# Melting time of a fed silicon granule

## Statement

A solid sphere of initial radius $r_0$ is at its melting point $T_m$ throughout. At $t=0$ it is surrounded by unbounded, stagnant melt at the uniform temperature $T_m+\Delta T$, with $\Delta T>0$. To leading order in small

$$S=\frac{c_l\,\Delta T}{L},$$

the sphere has melted completely after

$$t_0=\frac{\rho_s L\,r_0^2}{2k_l\,\Delta T}.$$

Here $\rho_s$ is the density of the solid, $L$ the latent heat of melting per unit mass, $k_l$ the thermal conductivity of the melt and $c_l$ its specific heat. All four are constant.

During melting the radius $R(t)$ and the melted mass fraction $f(t)$ follow, to the same order,

$$R=r_0\sqrt{1-t/t_0},\qquad f=1-\left(1-t/t_0\right)^{3/2}.$$

## Model and conventions

The flow caused by density change is neglected. Mass conservation at the melting front is then satisfied by giving the melt the density $\rho_s$ as well. The thermal diffusivity of the melt is accordingly $\alpha=k_l/(\rho_s c_l)$.

Let $r$ be the distance from the centre, and write the melt temperature as

$$T(r,t)=T_m+\Delta T\,[1-u(r,t)].$$

The function $u$ is the temperature deficit relative to the distant melt, in units of $\Delta T$. Heat conduction in the melt gives

$$\frac{\partial u}{\partial t}=\frac{\alpha}{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial u}{\partial r}\right),\qquad r>R(t),$$

with $u(R,t)=1$, $u\to0$ as $r\to\infty$, and $u(r,0)=0$ for $r>r_0$.

The solid stays at $T_m$ and conducts no heat, so all heat that reaches the front melts solid. The heat flux into the front is $k_l\,\partial T/\partial r=-k_l\Delta T\,\partial u/\partial r$, and the heat consumed per unit area and time is $-\rho_sL\,dR/dt$. Equating the two gives the front condition

$$\frac{dR}{dt}=\frac{k_l\Delta T}{\rho_sL}\left.\frac{\partial u}{\partial r}\right|_R=\alpha S\left.\frac{\partial u}{\partial r}\right|_R .$$

## Values for a model chip

A crushed polysilicon chip is represented by a sphere of diameter 8 mm, so $r_0$ = 4 mm. The superheat is 30 K. The assumed material parameters of the model are $\rho_s$ = 2400 kg/m³, $L$ = 1800 kJ/kg, $k_l$ = 50 W/(m K) and $c_l$ = 1000 J/(kg K). They give $S$ = 0.0167.

| Quantity in the model | Value |
|---|---|
| Melting time $t_0$ | 23.0 s |
| Time to melt half the mass | 8.53 s |
| Lower bound on the melting time, from derivation 2 | 18.8 s |
| Upper bound on the melting time, from derivation 2 | 23.4 s |

The half-mass time follows from $f=1/2$, which gives $t=t_0(1-2^{-2/3})$. The two bounds hold at the stated $S$, without the limit of small $S$.

## Derivation 1: steady temperature profile and front motion

Measure length in $r_0$ and time in $t_0$, with $x=r/r_0$, $X=R/r_0$ and $\tau=t/t_0$. In terms of $\alpha$ and $S$, the time scale is

$$t_0=\frac{r_0^2}{2\alpha S}.$$

The conduction equation and the front condition become

$$2S\,\frac{\partial u}{\partial\tau}=\frac{1}{x^2}\frac{\partial}{\partial x}\left(x^2\frac{\partial u}{\partial x}\right),\qquad \frac{dX}{d\tau}=\frac12\left.\frac{\partial u}{\partial x}\right|_X .$$

The time derivative carries the factor $2S$, while the front condition contains no $S$. At leading order the time derivative is dropped, and

$$x^2\frac{\partial u}{\partial x}=-A,\qquad u=\frac{A}{x}+B .$$

The condition at infinity gives $B=0$, and $u(X)=1$ gives $A=X$. Hence

$$u=\frac{X}{x},\qquad \left.\frac{\partial u}{\partial x}\right|_X=-\frac1X .$$

In dimensional form the flux into the front is $k_l\Delta T/R$. It grows as the sphere shrinks. The front condition now reads

$$\frac{dX}{d\tau}=-\frac{1}{2X},\qquad\text{so}\qquad \frac{d(X^2)}{d\tau}=-1 .$$

With $X(0)=1$ this gives $X^2=1-\tau$. The radius vanishes at $\tau=1$, that is, at $t=t_0$. The remaining mass fraction is $X^3=(1-\tau)^{3/2}$, which gives the stated $f$.

The heat budget closes. The total heat delivered is the flux times the area $4\pi R^2$, integrated over time:

$$\int_0^{t_0}4\pi k_l\Delta T\,R\,dt=4\pi k_l\Delta T\,r_0t_0\int_0^1\sqrt{1-\tau}\,d\tau=\frac{8\pi}{3}k_l\Delta T\,r_0t_0=\frac{4\pi}{3}r_0^3\rho_sL .$$

This equals the latent heat of the whole sphere.

## Derivation 2: a weighted heat balance with bounds

This route keeps the time derivative and requires no approximate temperature profile. Define the weighted deficit

$$M(t)=\int_{R(t)}^{\infty}r\,u(r,t)\,dr .$$

**Exact balance.** The conduction equation can be written as $\partial(ru)/\partial t=\alpha\,\partial^2(ru)/\partial r^2$. Differentiating $M$, including its moving lower limit where $u=1$, gives

$$\frac{dM}{dt}=-R\frac{dR}{dt}-\alpha\left[1+R\left.\frac{\partial u}{\partial r}\right|_R\right].$$

The contribution from infinity vanishes because $ru$ and its derivative decay there. The front condition replaces $\alpha\,\partial u/\partial r|_R$ by $S^{-1}dR/dt$:

$$\frac{dM}{dt}=-\alpha-\left(1+\frac1S\right)R\frac{dR}{dt}.$$

Since $M(0)=0$ and $R(0)=r_0$, integration over time yields

$$\alpha t=\left(1+\frac1S\right)\frac{r_0^2-R^2}{2}-M(t).$$

**Upper bound.** The maximum principle for the conduction equation gives $0\le u\le1$. Thus $M\ge0$, and

$$\alpha t\le\left(1+\frac1S\right)\frac{r_0^2}{2}$$

as long as solid remains. The sphere therefore vanishes at a finite time $t_m$, with

$$\frac{t_m}{t_0}\le1+S .$$

**Lower bound.** Because $u$ takes its largest value, 1, at the front, $\partial u/\partial r|_R\le0$ and the front does not advance outward. The region $r>r_0$ therefore remains melt. In this region consider

$$v=\frac{r_0}{r}\,\mathrm{erfc}\left(\frac{r-r_0}{2\sqrt{\alpha t}}\right).$$

It solves the same conduction equation, starts from zero and equals 1 at $r=r_0$. There $u\le1$, so the maximum principle applied to $v-u$ gives $u\le v$ for $r>r_0$. Between the centre and $r_0$, use $u\le1$. When the solid has vanished,

$$M(t_m)\le\int_0^{r_0}r\,dr+r_0\int_0^\infty\mathrm{erfc}\left(\frac{y}{2\sqrt{\alpha t_m}}\right)dy=\frac{r_0^2}{2}+2r_0\sqrt{\frac{\alpha t_m}{\pi}} .$$

Insert this into the exact balance with $R=0$. The terms $r_0^2/2$ cancel, leaving

$$\alpha t_m+2r_0\sqrt{\frac{\alpha t_m}{\pi}}\ge\frac{r_0^2}{2S}.$$

Divide by $r_0^2/(2S)=\alpha t_0$ and set $q=\sqrt{t_m/t_0}$ and $b=\sqrt{2S/\pi}$:

$$q^2+2bq\ge1 .$$

Since $q>0$, it must be at least the positive root of the corresponding quadratic equation. Together with the upper bound,

$$\left(\sqrt{1+b^2}-b\right)^2\le\frac{t_m}{t_0}\le1+S .$$

As $S\to0$, $b\to0$ and both bounds tend to 1. Therefore $t_m/t_0\to1$, which is the stated result.

$S$ is varied on a logarithmic axis in the plot of the two bounds on $t_m/t_0$, which depend on no other parameter. Both close in on the leading-order value 1 as $S$ decreases, the lower bound much more slowly than the upper. At the model chip's $S$ = 0.0167 they confine $t_m/t_0$ to the range from 0.814 to 1.02.

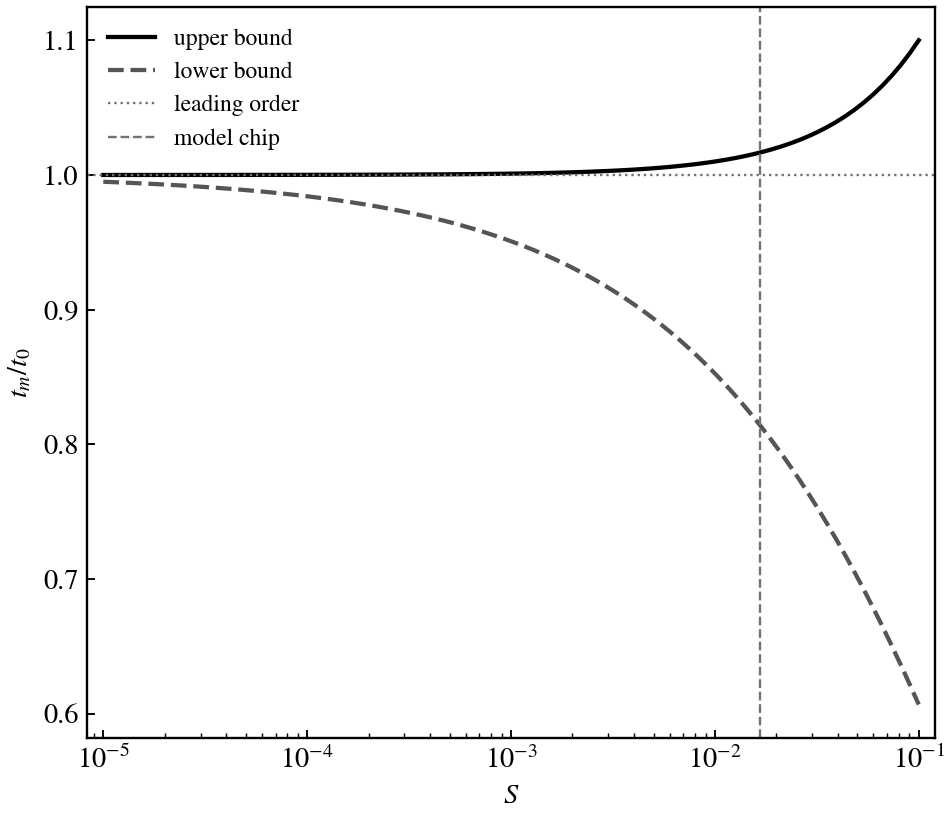

## What each route assumes

**Both routes** assume:

- a spherical solid, initially and throughout at $T_m$;
- a front temperature $T_m$ that does not depend on radius;
- unbounded melt, initially uniform at $T_m+\Delta T$;
- heat transfer through the melt by conduction alone, with constant properties;
- no flow from density change, with $\rho_s$ used for both phases.

**Derivation 1** further assumes that the temperature profile is the steady one for the current radius from the first instant onward. This replaces the initially uniform melt temperature by the steady profile and uses small $S$ before the front equation is solved.

**Derivation 2** assumes that the conduction problem with its moving front has a regular solution for as long as solid remains, with the decay at infinity used above. It retains the uniform initial melt temperature and the time derivative. Small $S$ enters at the last step, where the two bounds meet.